Dear colleague,

You asked how the energy of an $ns$ or $np_{1/2}$ level of a one-electron ion shifts when the point nucleus is replaced by one of finite size. The derivation below matches the solution inside the nucleus to the decaying solution outside.

\textbf{Premises.} I use $\hbar=c=1$ and write $a=Z\alpha$, $\gamma=\sqrt{1-a^2}$ and $m$ for the electron mass. The nucleus is static, infinitely heavy and a uniformly charged sphere of radius $R$. The electron obeys the Dirac equation in its electrostatic potential
\begin{equation}
V(r)=-\frac{a}{r}\;(r\ge R),\qquad V(r)=-\frac{a}{2R}\left(3-\frac{r^2}{R^2}\right)\;(r\le R).
\end{equation}
For the uniform sphere $r_{\rm rms}^2=\int_0^R r^4dr/\int_0^R r^2dr=3R^2/5$, so $R=\sqrt{5/3}\,r_{\rm rms}$. I take $0<a<\sqrt3/2$, which gives $1<2\gamma<2$, and I seek the leading power of $mR$ at fixed $a$. The shift $\Delta E$ is the energy for the sphere minus the energy for the point charge.

With $\psi=r^{-1}(G\,\Omega_{\kappa\mu},\,iF\,\Omega_{-\kappa\mu})$ and $\boldsymbol\sigma\cdot\hat{\boldsymbol r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$, the radial equations are
\begin{equation}
G'=-\frac{\kappa}{r}G+(E+m-V)F,\qquad F'=\frac{\kappa}{r}F-(E-m-V)G,
\label{eq:dirac}
\end{equation}
where $\kappa=-1$ for $s_{1/2}$ and $\kappa=+1$ for $p_{1/2}$.

\textbf{Step 1: the region of the nucleus.} For $r\le R$ we have $|V|\ge a/R$. The terms $E\pm m$ are therefore smaller than $V$ by a factor of order $mR/a$, and they drop out at leading order. Define $u=G$, $w=F$ for $s_{1/2}$, and $u=F$, $w=-G$ for $p_{1/2}$. Substitution in (\ref{eq:dirac}) gives the same pair of equations in both cases:
\begin{equation}
u'=\frac{u}{r}-Vw,\qquad w'=-\frac{w}{r}+Vu.
\label{eq:uw}
\end{equation}
One inner calculation thus serves both series of levels.

Inside, set $t=r/R$ and expand the regular solution as $u=t\sum_k g_kt^{2k}$, $w=t^2\sum_k f_kt^{2k}$ with $g_0=1$. Comparing powers of $t$ in (\ref{eq:uw}) gives
\begin{equation}
2k\,g_k=\frac a2\,(3f_{k-1}-f_{k-2}),\qquad (2k+3)f_k=-\frac a2\,(3g_k-g_{k-1}),
\label{eq:rec}
\end{equation}
where coefficients with negative index vanish. The differential equations inside have $t=0$ as their sole finite singular point, so the series converge at $t=1$. The ratio at the surface is
\begin{equation}
\rho=\frac{w(R)}{u(R)}=\frac{\sum_k f_k}{\sum_k g_k}.
\label{eq:rho}
\end{equation}
It depends on $a$ but not on $R$.

Just outside, $V=-a/r$, and (\ref{eq:uw}) has solutions proportional to $r^s$. The first equation requires $w/u=(s-1)/a$, and the second then requires $s^2=1-a^2$. Hence $s=\pm\gamma$, with component ratios
\begin{equation}
\lambda_\pm=\frac{-1\pm\gamma}{a}.
\end{equation}
Write $u=A(r/R)^\gamma+B(r/R)^{-\gamma}$ and $w=\lambda_+A(r/R)^\gamma+\lambda_-B(r/R)^{-\gamma}$. Both components are continuous at $R$, so $w/u=\rho$ there, and
\begin{equation}
\frac BA=-D,\qquad D=\frac{\rho-\lambda_+}{\rho-\lambda_-}.
\label{eq:D}
\end{equation}
For a point nucleus $B=0$. The number $D$ measures how much of the irregular solution the finite nucleus admits.

\textbf{Step 2: the outer solution at any bound energy.} Let $\varepsilon=E/m$, and define
\begin{equation}
N=\frac{a}{\sqrt{1-\varepsilon^2}},\qquad \nu=\varepsilon N,\qquad x=\frac{2amr}{N}.
\end{equation}
These give $N^2-\nu^2=a^2$. Put $G=\sqrt{1+\varepsilon}\,(\phi_1+\phi_2)$ and $F=\sqrt{1-\varepsilon}\,(\phi_2-\phi_1)$ in (\ref{eq:dirac}) with $V=-a/r$. The sum and the difference of the two equations are
\begin{equation}
x\phi_1'=\left(\nu-\frac x2\right)\phi_1+(N-\kappa)\phi_2,\qquad
x\phi_2'=\left(\frac x2-\nu\right)\phi_2-(N+\kappa)\phi_1,
\label{eq:phi}
\end{equation}
where the prime now means $d/dx$. With the confluent function $M(b,c,x)={}_1F_1(b;c;x)$, two solutions, one for each $s=\pm\gamma$, are
\begin{equation}
\phi_1=(N-\kappa)\,e^{-x/2}x^sM(s-\nu,2s+1,x),\quad
\phi_2=(s-\nu)\,e^{-x/2}x^sM(s-\nu+1,2s+1,x).
\label{eq:sol}
\end{equation}
The first equation of (\ref{eq:phi}) holds because $xM'(b,c,x)=b\,[M(b+1,c,x)-M(b,c,x)]$. Eliminating $\phi_2$ from (\ref{eq:phi}) and using $N^2-1=\nu^2-\gamma^2$ leaves Kummer's equation for $M(s-\nu,2s+1,x)$, so the second equation holds too. Since $2\gamma$ is not an integer, both solutions exist.

At large $x$, $M(b,c,x)\to\Gamma(c)\,e^xx^{b-c}/\Gamma(b)$. In each solution $\phi_2$ grows fastest, as
\begin{equation}
\phi_2\to\frac{\Gamma(2s+1)}{\Gamma(s-\nu)}\,e^{x/2}x^{-\nu}.
\end{equation}
Let $c_\pm$ be the coefficients of the solutions with $s=\pm\gamma$. A bound state requires the growing parts to cancel:
\begin{equation}
\frac{c_-}{c_+}=-\frac{\Gamma(2\gamma+1)\,\Gamma(-\gamma-\nu)}{\Gamma(1-2\gamma)\,\Gamma(\gamma-\nu)}.
\label{eq:decay}
\end{equation}

For the point nucleus $c_-=0$, which gives $\nu=\gamma+n_r$ with $n_r=n-1$. This is the Sommerfeld level, and there $N^2=a^2+(\gamma+n_r)^2=1+n_r^2+2n_r\gamma$. For the sphere write $\nu=\gamma+n_r+\delta$ with small $\delta$. Then $1/\Gamma(-n_r-\delta)=(-1)^{n_r+1}n_r!\,\delta$ to first order, and repeated use of $\Gamma(z+1)=z\Gamma(z)$ gives $\Gamma(-2\gamma-n_r)/\Gamma(1-2\gamma)=(-1)^{n_r+1}\Gamma(2\gamma)/\Gamma(2\gamma+n_r+1)$. The signs cancel, and (\ref{eq:decay}) becomes
\begin{equation}
\frac{c_-}{c_+}=-\frac{n_r!\,\Gamma(2\gamma)\,\Gamma(2\gamma+1)}{\Gamma(2\gamma+n_r+1)}\,\delta.
\label{eq:delta}
\end{equation}

\textbf{Step 3: matching.} At small $x$ each confluent function tends to 1. Apart from a common factor, the component $u$ of the two solutions is then $h_\pm x^{\pm\gamma}$, where at the point-nucleus energy
\begin{equation}
h_+=N-\kappa+\kappa n_r,\qquad h_-=N-\kappa+\kappa(n_r+2\gamma).
\end{equation}
Let $q=2amR/N$ be the value of $x$ at the surface. Condition (\ref{eq:D}) reads $c_-h_-q^{-\gamma}=-D\,c_+h_+q^{\gamma}$. Its right side vanishes relative to its left-hand factor $q^{-\gamma}$ as $q^{2\gamma}$, so $\delta\to0$ as $R\to0$ and the first-order expansion gives the leading power. The energy follows from $d\nu/d\varepsilon=a/(1-\varepsilon^2)^{3/2}=N^3/a^2$, that is, $\Delta E=ma^2\delta/N^3$. Inserting $\delta$ from (\ref{eq:delta}) yields
\begin{equation}
\Delta E=m\,\frac{a^2}{N^3}\,\frac{h_+}{h_-}\,
\frac{\Gamma(2\gamma+n_r+1)}{n_r!\,\Gamma(2\gamma)\,\Gamma(2\gamma+1)}\;D\left(\frac{2amR}{N}\right)^{2\gamma}.
\label{eq:full}
\end{equation}
This is the leading power of $mR$, with the full dependence on $Z\alpha$ in its coefficient.

\textbf{Step 4: the coefficient at small $Z\alpha$.} From (\ref{eq:rec}), $f_0=-a/2$ and $f_1=a/10+O(a^3)$, while the other $f_k$ are $O(a^3)$ and $\sum_kg_k=1+O(a^2)$. Thus $\rho=-2a/5+O(a^3)$. With $\lambda_+=-a/2+O(a^3)$ and $\lambda_-=-2/a+O(a)$,
\begin{equation}
D=\frac{a/10}{2/a}\,[1+O(a^2)]=\frac{a^2}{20}\,[1+O(a^2)].
\end{equation}
For $h_-$ use $n_r(n_r+2\gamma)=N^2-1$, which gives
\begin{equation}
h_+h_-=2N(N-\kappa)(1+\kappa\varepsilon).
\end{equation}
For $s$ states $h_+\to2$ and $1-\varepsilon\to a^2/(2n^2)$, so $h_+/h_-\to4n/[(n+1)a^2]$. For $p_{1/2}$ states $h_+/h_-\to(n-1)/n$. In both cases the factor with the gamma functions tends to $n(n+1)/2$, and $N=n+O(a^2)$. Equation (\ref{eq:full}) becomes
\begin{equation}
\Delta E_{ns}=m\,\frac{(Z\alpha)^2}{10n}\left(\frac{2Z\alpha\,mR}{n}\right)^{2\gamma}[1+O((Z\alpha)^2)],
\label{eq:ns}
\end{equation}
\begin{equation}
\Delta E_{np_{1/2}}=m\,(Z\alpha)^4\,\frac{n^2-1}{40n^3}\left(\frac{2Z\alpha\,mR}{n}\right)^{2\gamma}[1+O((Z\alpha)^2)].
\label{eq:np}
\end{equation}
The brackets do not depend on $R$; (\ref{eq:full}) supplies their values.

\textbf{Two consequences.} Let $\gamma\to1$ in (\ref{eq:ns}) and insert $R^2=5r_{\rm rms}^2/3$:
\begin{equation}
\Delta E_{ns}\to\frac23\,\frac{(Z\alpha)^4m^3r_{\rm rms}^2}{n^3}.
\end{equation}
First-order perturbation theory gives the same: the integral of $V+a/r$ over the sphere is $2\pi aR^2/5$, and the nonrelativistic density at the origin is $(am)^3/(\pi n^3)$. Next, $R$ enters (\ref{eq:full}) through the power $2\gamma$ alone, so a small change of radius at fixed shape gives
\begin{equation}
\frac{\delta(\Delta E)}{\Delta E}=2\gamma\,\frac{\delta R}{R}=2\gamma\,\frac{\delta r_{\rm rms}}{r_{\rm rms}}.
\label{eq:sens}
\end{equation}

\textbf{Illustration: $2p_{1/2}$ in $^{208}\mathrm{Pb}^{81+}$.} Here $Z=$ 82. For the nucleus I take a model sphere with an assumed $r_{\rm rms}$ of 5.5 fm, so the energies below belong to this model. In ordinary units $mR$ stands for $mcR/\hbar$ and $m$ in front of an energy for $mc^2$. With $n_r=1$ and $\kappa=1$ we have $N=\sqrt{2+2\gamma}$, $h_+=N$ and $h_-=N+2\gamma$, and (\ref{eq:full}) reduces to
\begin{equation}
\Delta E_{2p_{1/2}}=mc^2\,\frac{a^2(2\gamma+1)}{N^2(N+2\gamma)\,\Gamma(2\gamma)}\;D\,q^{2\gamma}.
\end{equation}
The inputs are $a=$ 0.5984, $\gamma=$ 0.8012, $N=$ 1.898, $R=$ 7.10 fm and $q=$ 0.0116. The sums in (\ref{eq:rho}), taken through $k=6$, give $\rho=$ −0.249 and $D=$ 0.0301. The result is
\begin{center}
$\Delta E_{2p_{1/2}}=$ 1.01 eV,
\end{center}
an upward shift, towards weaker binding. Equation (\ref{eq:np}) with its bracket set to 1 would give 0.447 eV. The bracket is therefore 2.25, and at this $Z$ it more than doubles the shift. If your measurement is to distinguish radii that differ by an assumed 0.01 fm, (\ref{eq:sens}) says that it must resolve a change of 2.93 meV in this level.

The bracket for $2p_{1/2}$ rises faster with $Z$ than the one for $2s$, and both start close to 1. The curves show the shift from (\ref{eq:full}) divided by (\ref{eq:np}) or (\ref{eq:ns}) with the bracket there set to 1, for $n=2$ and the uniform sphere with $r_{\rm rms}$ held at 5.5 fm, a value that cancels in the ratio. At the marked charge of lead the $2s$ bracket is 1.79, against 2.25 for $2p_{1/2}$.

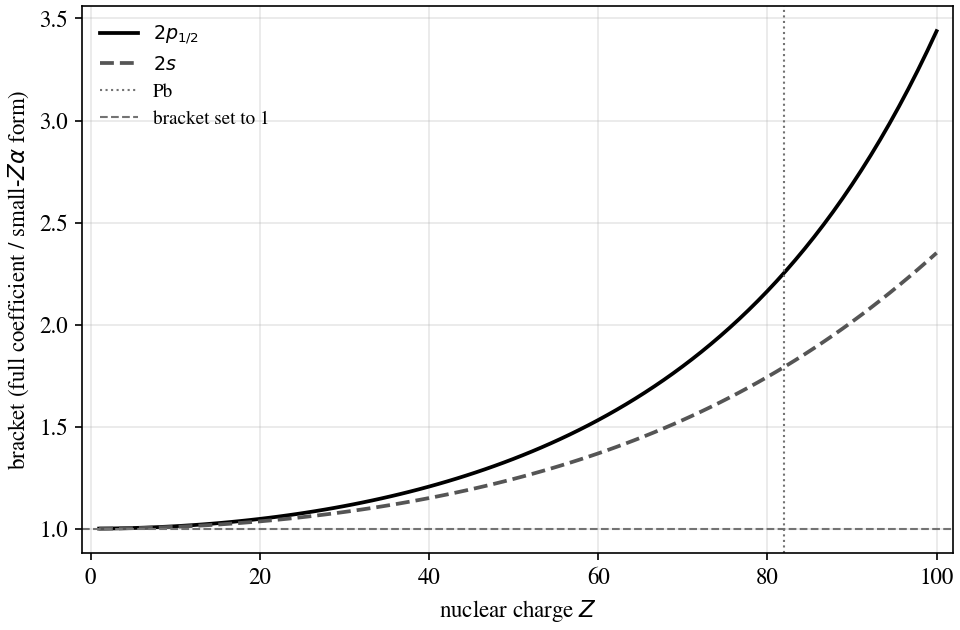

With best regards from the theory side